Appendix. Area loss of a closed contour under curvature smoothing

Conventions

A contour is a plane curve X(u,t) = (x,y), periodic in the parameter u and dependent on the time t. Subscripts u, t, x and y denote partial derivatives. Unless stated otherwise, the contour is smooth, has X_u ≠ 0, is simple (free of self-intersections) and is traversed counterclockwise. Its arc length is s and its enclosed area is A.

The unit tangent is T = (cos θ, sin θ) and the inward unit normal is N = (−sin θ, cos θ). The curvature κ = dθ/ds is positive on convex arcs and equals 1/R on a circle of radius R. The cross product of plane vectors is the scalar P × Q = P₁Q₂ − P₂Q₁.

Curvature smoothing is the motion with inward normal speed

V = X_t · N = bκ,   (1)

where b is a positive constant of dimension length²/time. Convex arcs move inward and concave arcs move outward.

Problem 1. Area change under any normal motion

Express dA/dt through the normal speed V, without yet using (1).

Solution. By Green's theorem,

A = ½ ∮ X × X_u du.

Differentiation in time gives two terms:

dA/dt = ½ ∮ (X_t × X_u + X × X_ut) du.

Integrate the second by parts. Periodicity removes the boundary term, and the antisymmetry of the cross product makes the result equal to the first term. Since X_u du = T ds,

dA/dt = ∮ X_t × T ds.

Write the velocity as X_t = VN + WT, with W a tangential speed. Because N × T = −1 and T × T = 0,

dA/dt = −∮ V ds.   (2)

Sliding points along the contour leaves the area unchanged.

Problem 2. Total curvature

Evaluate ∮ κ ds for a simple closed contour. Check the result for a contour given in polar coordinates by r(ψ) > 0, and separate the convex and concave contributions for r = r₀(1 + a cos 4ψ) with a = 0.3.

Solution. Since κ ds = dθ, the integral is the total angle through which the tangent turns. The tangent returns to its starting direction, so this angle is a multiple of 2π. By Hopf's theorem of turning tangents, a simple counterclockwise contour makes one full turn:

∮ κ ds = 2π.   (3)

For the polar contour, with primes denoting d/dψ, the tangent angle is θ = ψ + π/2 − arctan(r′/r). Hence

κ ds = [1 − (arctan(r′/r))′] dψ = (r² + 2r′² − rr″)/(r² + r′²) dψ.

The arctangent is periodic, so its derivative integrates to zero and (3) follows.

In the example the numerator is r₀²(1 + 32a² + 18aC − 15a²C²), with C = cos 4ψ. It has one zero between 0 and π/4, at ψ = 0.560 rad, and symmetry supplies the other inflection points. Quadrature gives 11.342 for the convex arcs and -5.059 for the concave arcs. Their sum is 6.283, in agreement with (3).

Problem 3. The area law and the vanishing time

Find A(t) under (1) for an initial area A₀, and find when the contour vanishes.

Solution. Insert (1) into (2), take the constant b outside the integral and use (3):

dA/dt = −b ∮ κ ds = −2πb.   (4)

Neither the size nor the shape of the contour enters. The area gained along concave arcs is offset by the additional turning, and thus additional loss, along convex arcs. As long as the contour remains smooth and simple,

A(t) = A₀ − 2πbt.   (5)

Since an area cannot be negative, (5) bounds the duration of the smooth motion by A₀/(2πb). To identify this bound with the vanishing time, a singularity at nonzero area must be excluded. The Gage–Hamilton–Grayson theorem does so: a smooth simple closed plane curve moving by (1) stays smooth and simple, becomes convex and shrinks to a point in finite time. The area therefore tends to zero at the end of the motion, which occurs at

t* = A₀/(2πb).   (6)

For a circle, (1) reads dR/dt = −b/R. Thus R² = R₀² − 2bt and t* = R₀²/(2b), in agreement with (5) and (6).

Problem 4. Level-set form and a noncircular solution

Write (1) for a function φ(x,y,t) that is negative inside the contour and vanishes on it with ∇φ ≠ 0. Then take a length ℓ and define

φ = exp(τ) cosh η − cos ξ,   ξ = x/ℓ,   η = y/ℓ,   τ = b(t − t*)/ℓ².   (7)

Show that for τ < 0 and |ξ| < π/2 the zero level obeys (1), and compute its area directly.

Solution. The inward normal is N = −∇φ/|∇φ| and the curvature is κ = ∇·(∇φ/|∇φ|). Differentiating φ(X,t) = 0 in time gives φ_t = V|∇φ|. On the contour, (1) therefore becomes

φ_t = b (φ_xx φ_y² − 2φ_x φ_y φ_xy + φ_yy φ_x²)/(φ_x² + φ_y²).   (8)

On the zero level of (7), exp(τ) cosh η = cos ξ. There φ_xx = φ_yy = (cos ξ)/ℓ² and φ_xy = 0, so the right side of (8) is (b/ℓ²) cos ξ. The left side is (b/ℓ²) exp(τ) cosh η, which is the same.

The contour is an oval with half-width ℓξₘ and half-height ℓηₘ, where

ξₘ = arccos(exp(τ)),   ηₘ = arcosh(exp(−τ)).   (9)

At τ = −2 their ratio ηₘ/ξₘ is 1.87. The area is

A = 4ℓ² ∫ arcosh(exp(−τ) cos ξ) dξ,   from ξ = 0 to ξₘ.

The integrand vanishes at the upper limit, so differentiation produces no boundary term. With v = sin ξ and vₘ² = 1 − exp(2τ),

dA/dτ = −4ℓ² ∫ dv/√(vₘ² − v²) = −2πℓ²,

the integral running from 0 to vₘ. The oval shrinks to a point as τ → 0, so A = −2πℓ²τ = 2πb(t* − t). This reproduces (5) and (6) for a contour whose shape changes as it shrinks.

Problem 5. The law on a marker polygon

Represent the contour by a simple counterclockwise polygon with vertices Xᵢ, indexed cyclically. Let αᵢ be the signed turning angle at Xᵢ, with |αᵢ| < π, and let cᵢ be the length of the chord from Xᵢ₋₁ to Xᵢ₊₁. Move each vertex, in continuous time, with velocity bκᵢNᵢ, where Nᵢ is the unit chord direction rotated counterclockwise by π/2. Find dA/dt when κᵢ is the signed curvature of the circle through three consecutive vertices. Then find a choice of κᵢ that preserves (4).

Solution. The area is A = ½ Σ Xᵢ × Xᵢ₊₁. Differentiating and shifting the index in one of the two sums gives

dA/dt = ½ Σ (dXᵢ/dt) × (Xᵢ₊₁ − Xᵢ₋₁) = −½ b Σ κᵢcᵢ.

By the law of sines, the circle through three vertices has κᵢ = 2 sin αᵢ/cᵢ. For this rule,

dA/dt = −b Σ sin αᵢ.   (10)

On a regular polygon with n vertices, αᵢ = 2π/n. The ratio of (10) to (4) is then

(n/(2π)) sin(2π/n) = 1 − 2π²/(3n²) + O(1/n⁴).

The turning angles of any simple counterclockwise polygon add up to 2π. The alternative rule κᵢ = 2αᵢ/cᵢ therefore gives dA/dt = −b Σ αᵢ = −2πb for any number and spacing of markers, as long as the polygon stays simple.

Problem 6. Nested contours and sharp corners

Find how the area between two nested contours changes. Then extend (5) and (6) to a square of side L, whose curvature is undefined at the corners.

Solution. By the avoidance principle, a consequence of the parabolic maximum principle, two disjoint smooth closed contours that obey (1) with the same b stay disjoint. Each loses area at the rate 2πb, so the area between them is constant until the inner one vanishes.

Centre the square at the origin, with its sides parallel to the axes, and take the smooth convex contours

(2x/L)^(2m) + (2y/L)^(2m) = (1 − 1/m)^(2m),   m = 2, 3, …

Each encloses its predecessor, and their interiors fill the open square, so their areas increase to L². Evolve each by (1), and define the smoothed square at time t as the union of their interiors. These stay nested, so the area of the union is the limit of their areas:

A(t) = L² − 2πbt,   t* = L²/(2πb).   (11)

Any smooth contour that starts inside the open square is enclosed by some member of the sequence and hence stays inside the smoothed square. It follows that any other nested sequence of smooth contours filling the square gives the same union.

Convex contours remain convex by the Gage–Hamilton theorem and therefore move inward. Uniqueness of the motion preserves their mirror symmetries. The smoothed square is thus convex, lies within the original square and keeps its four mirror lines.

Problem 7. The outline of a square resist pillar

A pillar has a square outline of side L = 40 nm in plan view. Model its smoothing by (1), with an assumed coefficient b = 2 nm²/s acting for t = 10 s. All numbers below belong to this model.

(a) Find the remaining area, the vanishing time and the longest smoothing that removes at most 1 % of the area.
(b) Bound the retreat of the side midpoints.
(c) Bound the retreat of the corners.
(d) Find the initial loss rate for the two marker rules of Problem 5.

Solution. (a) By (11), the outline loses 12.6 nm² per second. Its area falls from 1600 nm² to A = 1474 nm², a fraction

f = 2πbt/L² = 7.85 %.

A square of equal area has side √A = 38.4 nm. The outline would vanish at t* = 127 s. Since f = t/t*, the stated tolerance permits t ≤ 1.27 s, or bt ≤ 2.55 nm². Halving L at fixed bt leaves the lost area unchanged and quadruples the lost fraction, provided the smaller pillar has not vanished.

(b) Place the oval (7) inside the square so that its half-height is L/2 and its flank touches the midpoint of one side. By (9), it starts at τ₀ = −ln cosh(L/(2ℓ)) and reaches τ₁ = τ₀ + bt/ℓ². Choose ℓ = 4bt/L = 2 nm. The oval fits because its width is less than πℓ < L, and it survives because τ₁ = −4.31 is negative.

The same oval taken at a slightly later τ lies in the open square, so Problem 6 applies to it and, by continuity, to the touching oval. The side midpoint therefore retreats by a distance δ_side no greater than the retreat D of the oval's flank:

δ_side ≤ D = ℓ [arccos(exp(τ₀)) − arccos(exp(τ₁))] = 0.0268 nm.

The width between opposite midpoints falls by at most 2D. This is less than a tenth of the decrease L − √A = 1.60 nm in the equal-area side.

(c) Let δ_corner be the retreat along a diagonal. By convexity, the smoothed square contains the octagon whose vertices are its boundary points on the four mirror lines. The octagon has area 2√2 (L/2 − δ_side)(L/√2 − δ_corner), which cannot exceed A. With (b),

δ_corner ≥ L/√2 − A/[2√2 (L/2 − D)] = 2.19 nm.

By symmetry, each quadrant loses the area πbt/2. Convexity and mirror symmetry also place the outline behind the line perpendicular to the diagonal through the retreated corner. That line cuts a triangle of area δ_corner² from the original square. The triangle lies within one quadrant, since otherwise the quadrant would have lost more than L²/8, and here πbt/2 < L²/8. Hence

δ_corner ≤ √(πbt/2) = 5.60 nm.

The corners thus retreat by between 2.19 and 5.60 nm, while the side midpoints retreat by at most 0.0268 nm.

The smoothing time t is varied in the figure, which shows the bounds of (b) and (c) at fixed L = 40 nm and b = 2 nm²/s, with ℓ = 4bt/L chosen anew for each t. The corner retreat lies between the two upper curves, of which the higher grows as √t. The bound D on the side midpoints is barely distinguishable from zero up to t = 10 s and stays below the lower corner bound over the whole range shown.

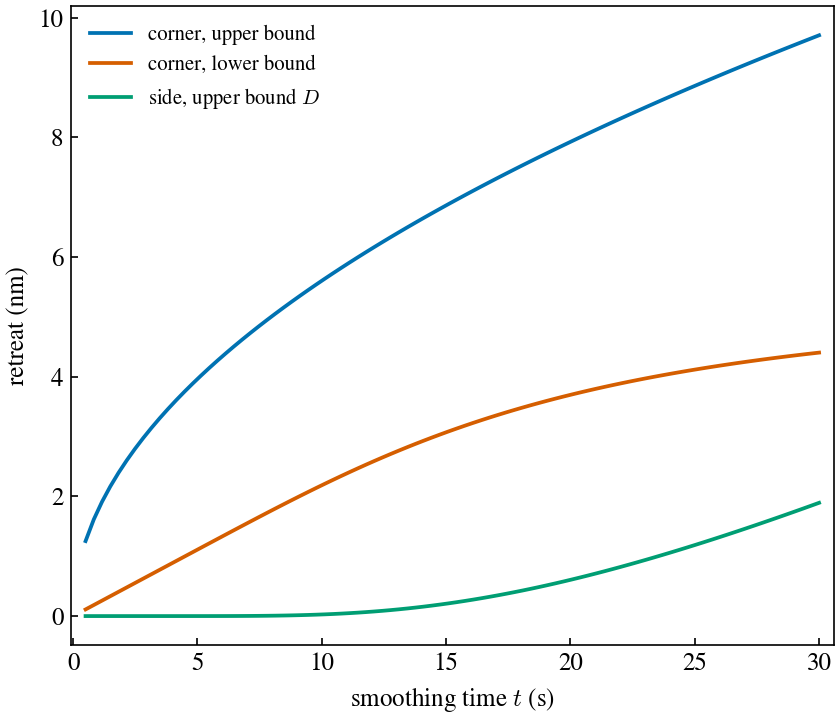

(d) Put markers at the four corners and at any points along the sides. Initially αᵢ = π/2 at the corners and αᵢ = 0 elsewhere. By (10), the three-point circle rule starts with a loss rate of 4b = 8 nm²/s. This is the fraction 2/π = 0.637 of the rate in (11), however closely the sides are sampled. The rule κᵢ = 2αᵢ/cᵢ gives 2πb = 12.6 nm²/s, the rate at which the smoothed outline of the pillar loses area until it vanishes.